How does mobile carbon divide between oxygen and carbon traps in proton-irradiated silicon?

QUESTION

I have a silicon wafer for power devices that has been irradiated with protons and is now held at 330 K. The irradiation has left some carbon atoms as mobile interstitials, Cᵢ. I treat them as wandering about until they meet either interstitial oxygen, Oᵢ, or substitutional carbon, Cₛ, and then staying there as the pairs CᵢOᵢ or CᵢCₛ.

My wafer has [Oᵢ] = 2 × 10¹⁶ cm⁻³ and [Cₛ] = 5 × 10¹⁵ cm⁻³, and it starts with [Cᵢ] = 5 × 10¹³ cm⁻³. How fast does Cᵢ disappear, and in what ratio do the two pairs form? In particular:

(a) Does each pair grow with a time constant of its own?
(b) Does the diffusivity of Cᵢ affect the ratio?
(c) The protons leave more Cᵢ at some depths than at others. Does that change the split?

ANSWER

Both pairs grow with one common time constant τ, and the diffusivity cancels from their ratio:

1/τ = 4π D (R_O [Oᵢ] + R_C [Cₛ])

[CᵢOᵢ]/[CᵢCₛ] = R_O [Oᵢ] / (R_C [Cₛ])

Here D is the diffusivity of Cᵢ, and R_O and R_C are the capture radii of the two traps. An uneven depth profile of Cᵢ leaves the ratio unchanged if the traps themselves are evenly distributed. The derivation follows.

Premises and notation

All concentrations are numbers of defects per volume. I write c for [Cᵢ], N_O and N_C for the concentrations of free Oᵢ and free Cₛ, and P_O and P_C for those of CᵢOᵢ and CᵢCₛ. At t = 0 the irradiation is over, c = c₀ and P_O = P_C = 0. N_O and N_C count the traps present at that moment.

1. Cᵢ diffuses isotropically in a continuous medium. The traps stand still and exert no force on Cᵢ outside their capture radius.
2. A capture radius is a centre-to-centre distance. A Cᵢ that comes within R_O of an Oᵢ, or within R_C of a Cₛ, is bound for good.
3. Each trap takes one Cᵢ, and a finished pair takes no more. Cᵢ has no other sinks, and no source after t = 0.
4. The traps are dilute and randomly placed. Each one draws on surroundings in which the concentration of Cᵢ is the mean value c, and c changes slowly compared with the diffusion profile close to a trap.
5. The traps far outnumber the Cᵢ, so N_O and N_C are treated as constant. Step 5 removes this premise.

Step 1. Capture by a single trap

Put one trap of capture radius R at the origin, and let n(r,t) be the concentration of Cᵢ at distance r from it. For a fixed distant concentration c, the problem is

∂n/∂t = D [∂²n/∂r² + (2/r) ∂n/∂r]

n(R,t) = 0,  n(r,0) = c for r > R,  n → c as r → ∞.

The condition at r = R expresses premise 2: whatever arrives there is removed.

Set u = r n. Then ∂²u/∂r² = r ∂²n/∂r² + 2 ∂n/∂r, so the equation becomes ordinary diffusion along a line:

∂u/∂t = D ∂²u/∂r².

Now write u = c r − c R w. The term c r is linear in r and constant in time, so it satisfies the equation by itself, and w must satisfy it too. The conditions on n require w = 1 at r = R, w = 0 at t = 0, and w → 0 far away. The function that does this is

w = erfc[(r − R)/√(4Dt)],

and therefore

n(r,t) = c {1 − (R/r) erfc[(r − R)/√(4Dt)]}.

The slope at the capture sphere has two parts, one from the factor 1/r and one from erfc:

∂n/∂r at r = R equals c [1/R + 1/√(πDt)].

By Fick's law, D times this slope is the inward flux. Multiplying by the area 4πR² gives the number of captures per unit time:

J(t) = 4πR² D c [1/R + 1/√(πDt)] = 4πDR c [1 + R/√(πDt)].

The second term is the early surplus from Cᵢ that started close to the trap. Integrating J from 0 to t at fixed c gives the accumulated number

4πDR c t [1 + 2R/√(πDt)].

The surplus therefore drops out when 2R ≪ √(πDt). What remains is a constant capture coefficient k, with J = k c:

k_O = 4πD R_O,  k_C = 4πD R_C.

The radius enters to the first power. The area of the sphere grows as R², but the steady concentration gradient at its surface falls as 1/R.

Step 2. Decay of the mobile carbon

A unit volume holds N_O oxygen traps, each capturing k_O c atoms per unit time, and N_C carbon traps, each capturing k_C c. By premise 4 these contributions add, so

dP_O/dt = k_O N_O c

dP_C/dt = k_C N_C c.

Every capture removes one Cᵢ, and by premise 3 nothing else changes c. Hence

dc/dt = −(k_O N_O + k_C N_C) c = −c/τ,

with

1/τ = k_O N_O + k_C N_C = 4πD (R_O N_O + R_C N_C).

For constant N_O and N_C the solution is c(t) = c₀ exp(−t/τ).

Step 3. Growth of the two pairs

Insert c(t) into the rate for CᵢOᵢ and integrate from 0 to t:

P_O(t) = k_O N_O c₀ ∫₀ᵗ exp(−t′/τ) dt′ = k_O N_O τ c₀ [1 − exp(−t/τ)].

The same integral gives

P_C(t) = k_C N_C τ c₀ [1 − exp(−t/τ)].

With τ from Step 2, the prefactors are the branching fractions

f_O = k_O N_O τ = R_O N_O / (R_O N_O + R_C N_C)

f_C = k_C N_C τ = R_C N_C / (R_O N_O + R_C N_C).

They add up to 1, so P_O + P_C + c = c₀ at every time, as conservation of Cᵢ requires. Dividing the two products gives, for every t > 0,

P_O/P_C = R_O N_O / (R_C N_C).

This settles (a). The quantities 1/(k_O N_O) and 1/(k_C N_C) are the lifetimes Cᵢ would have if one kind of trap were present alone. With both present, each pair is fed from the same shrinking supply of Cᵢ, so both approach their final values as 1 − exp(−t/τ). The trap kinds differ in their share of the supply.

It also settles (b). D multiplies both capture coefficients and cancels. A larger D brings the same final split sooner. Temperature can alter the ratio through the capture radii, if these depend on it, but not through D.

Step 4. Uneven depth profile

Let c depend on depth x as well as time, with N_O and N_C uniform and c varying little over the surroundings of one trap. Then

∂c/∂t = D ∂²c/∂x² − c/τ

∂P_O/∂t = k_O N_O c(x,t),  ∂P_C/∂t = k_C N_C c(x,t).

At a given depth, both pair concentrations contain the same time integral of c(x,t). It cancels from their ratio, whatever the profile. So the answer to (c) is that P_O/P_C is the same at every depth that Cᵢ reaches, while the amounts P_O and P_C do vary with depth.

The total amount of Cᵢ still decays with τ if none passes through the wafer faces. Integrating the first equation over depth turns the diffusion term into the difference of the fluxes at the two faces, which is then zero.

How far does a Cᵢ travel before capture? Its mean square displacement along x after a time t is 2Dt, and its capture times are distributed as exp(−t/τ)/τ. The average is

∫₀^∞ 2Dt exp(−t/τ) dt/τ = 2Dτ = 1/[2π (R_O N_O + R_C N_C)].

D cancels here too: the distance is set by the traps.

Step 5. Letting the traps be used up

Now drop premise 5 and let N_O and N_C fall as pairs form, for uniform c. Mark their starting values with a further subscript 0. Each capture uses up one trap:

dN_O/dt = −k_O N_O c,  dN_C/dt = −k_C N_C c.

Define the exposure θ(t) = ∫₀ᵗ c dt′. Since dθ = c dt, both equations integrate at once:

N_O = N_O0 exp(−k_O θ),  N_C = N_C0 exp(−k_C θ).

The pairs are the traps that have gone missing:

P_O = N_O0 [1 − exp(−k_O θ)],  P_C = N_C0 [1 − exp(−k_C θ)].

If c₀ is smaller than N_O0 + N_C0, some traps stay free at all times, and c falls to zero. The final exposure then follows from conservation:

N_O0 [1 − exp(−k_O θ)] + N_C0 [1 − exp(−k_C θ)] = c₀.

The left side rises steadily with θ from 0 to N_O0 + N_C0, so there is one solution. For k_O θ and k_C θ much smaller than 1, expanding both exponentials to second order gives

P_O/P_C ≈ [R_O N_O0 / (R_C N_C0)] [1 + (k_C − k_O) θ/2].

The first factor is the result of Step 3. The second shows the direction of the shift: the trap kind with the larger capture radius loses the larger fraction of its members, and the ratio moves in favour of the other kind.

Step 6. Numbers for your wafer at 330 K

The kinetic parameters below are assumed, so the results are those of a model wafer with your concentrations. I take Cᵢ as uniform over the layer considered. The assumed capture radii are R_O = 0.3 nm and R_C = 0.9 nm. For the diffusivity I use

D = D₀ exp(−E/(k_B T)),

with an assumed prefactor D₀ = 0.5 cm²/s and an assumed migration energy E = 0.9 eV. This gives

D = 9.00 × 10⁻¹⁵ cm²/s.

The two trapping strengths are

R_O N_O = 6.00 × 10⁸ cm⁻²

R_C N_C = 4.50 × 10⁸ cm⁻².

Their sum, multiplied by 4πD, is 1/τ, so

τ = 8420 s.

For comparison, the lifetime would be 1.47 × 10⁴ s with the oxygen traps alone and 1.97 × 10⁴ s with the carbon traps alone. Both are longer than τ, because removing one kind of trap removes one term from the rate.

The ratio of the pairs is

[CᵢOᵢ]/[CᵢCₛ] = 1.33.

A fraction f_O = 0.571 of the mobile carbon ends on oxygen and f_C = 0.429 on carbon. The final concentrations are

[CᵢOᵢ] = 2.86 × 10¹³ cm⁻³

[CᵢCₛ] = 2.14 × 10¹³ cm⁻³.

After 7200 s, a fraction 0.575 of the Cᵢ has been captured. The pair concentrations are then 1.64 × 10¹³ cm⁻³ for CᵢOᵢ and 1.23 × 10¹³ cm⁻³ for CᵢCₛ, in the same ratio as at the end.

Both pair concentrations rise and level off together as the mobile carbon decays, and at t = τ each pair has reached the same fraction, 0.632, of its final value. The curves show [Cᵢ], [CᵢOᵢ] and [CᵢCₛ] against time at 330 K for [Oᵢ] = 2 × 10¹⁶ cm⁻³, [Cₛ] = 5 × 10¹⁵ cm⁻³ and c₀ = 5 × 10¹³ cm⁻³, with the capture radii and diffusivity assumed above.

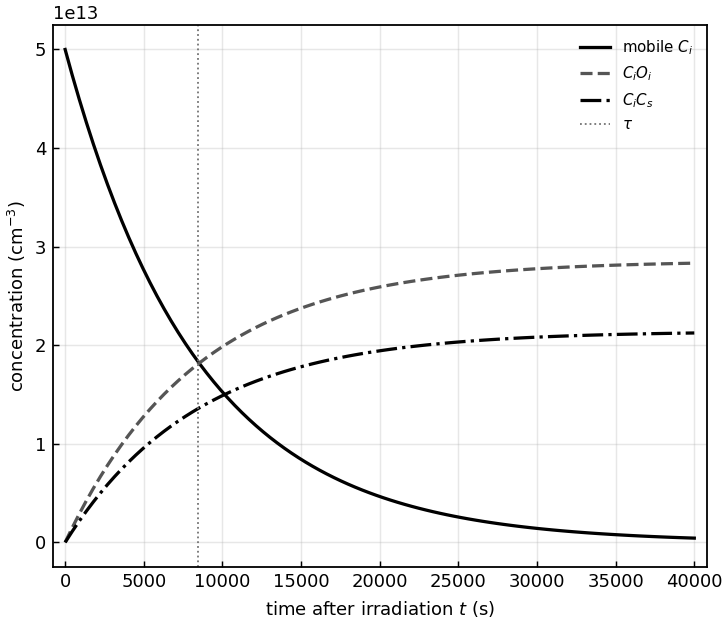

The same inputs give the depletion around a trap, the early surplus, the distance travelled and the effect of trap consumption:

Dilution. The sphere that holds one trap on average has radius b = [3/(4π(N_O + N_C))]^(1/3) = 21.2 nm. In the steady profile c(1 − R/r), the concentration at r = b lies below c by the fraction R/b, which for the larger capture radius is 4.2 %.

Early surplus. By t = τ, the term 2R/√(πDt) of Step 1 has fallen to 1.2 % for the larger capture radius.

Travel. The root-mean-square displacement along the depth before capture is √(2Dτ) = 123 nm.

Trap consumption. Solving the conservation equation of Step 5 for the final exposure gives a ratio of 1.3352, against 1.3333 with constant trap concentrations. The shift is 0.14 %, towards CᵢOᵢ, as expected for R_C > R_O.

So in this model wafer the mobile carbon decays with τ = 8420 s, and 1.33 CᵢOᵢ pairs form for each CᵢCₛ pair.